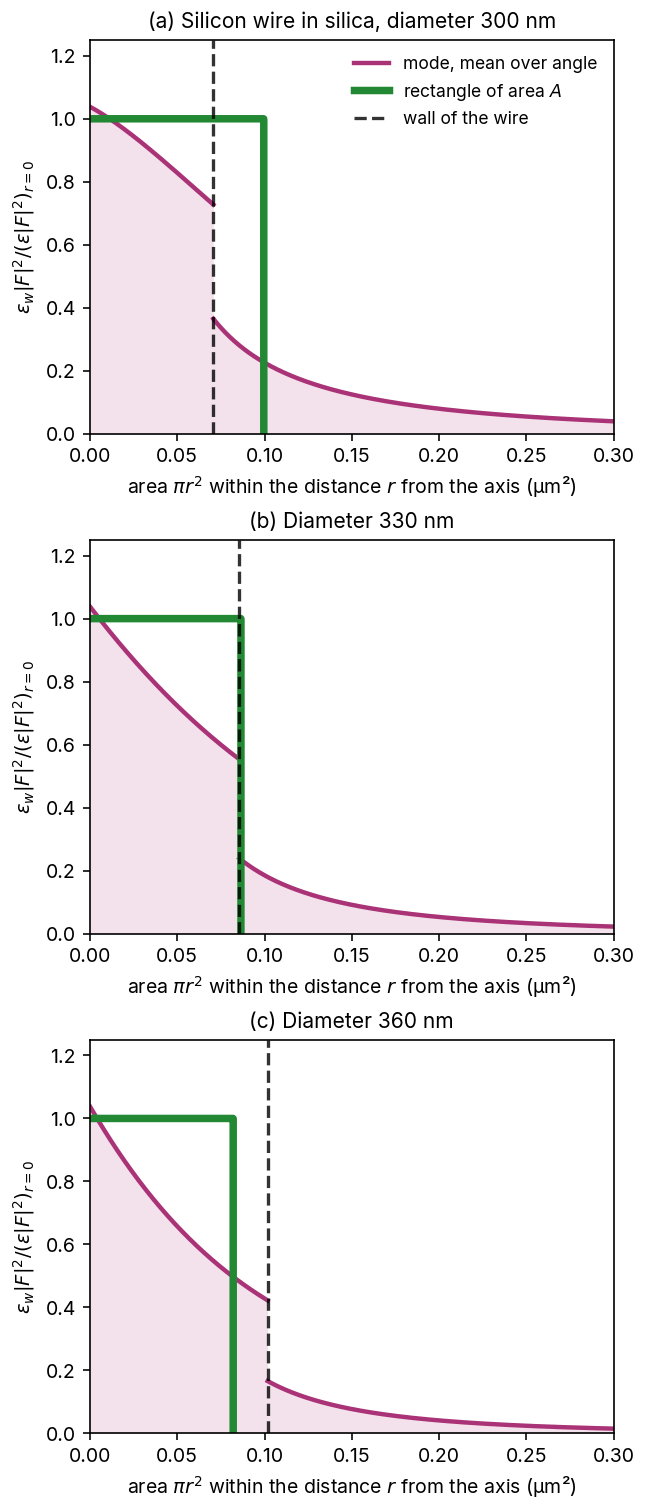

The magenta curves show the computed HE11 mode of a round silicon wire in silica at 1550 nm. Here $F$ is the electric profile, $\varepsilon$ the permittivity and $\varepsilon_w=\varepsilon+(\omega/2)\,\partial\varepsilon/\partial\omega$ the energy weight. The green rectangle has the same area as the whole region under the magenta curve, including the tail beyond the frame. Its width is the effective area $A$ for a dipole on the axis, parallel to the field there. The dipole's emission rate into the mode is proportional to $n_g/A$, with $n_g$ the group index of the mode.

The model gives dispersion to silicon only. Suppose it is switched off, with $\varepsilon$ held at its 1550 nm value. What happens to the green edges and the emission rates?

**A.** No edge moves, and the rates stay the same.

**B.** All edges move left by the same fraction, and the rates stay the same.

**C.** All edges move left, by the smallest fraction in (a), and the rates rise.

**D.** All edges move left, by the smallest fraction in (a), and the rates stay the same.

**Answer: D.** At zero area, the magenta curve starts above the green top, at the height $\varepsilon_w/\varepsilon$ of silicon. Without dispersion, the curve left of the dashed wall is scaled down until it starts at 1, while the silica tail stays put. In (a), the part inside the wall is nearly a trapezoid; its mean height times its width gives about 0.06 µm², roughly three fifths of $A$. In (c), the silicon share exceeds four fifths, so the edge there moves by a larger fraction.

The rates depend on $|F|^2$ at the dipole per unit guided power. Both follow from $\varepsilon$ at this one frequency, so $n_g$ must fall by the same factor as $A$.

- **A** fails because the silicon part of the area shrinks and the unchanged silica tail cannot make up the loss.
- **B** fails because it scales the silica tail too.
- **C** fails because it shrinks $A$ but keeps the old $n_g$.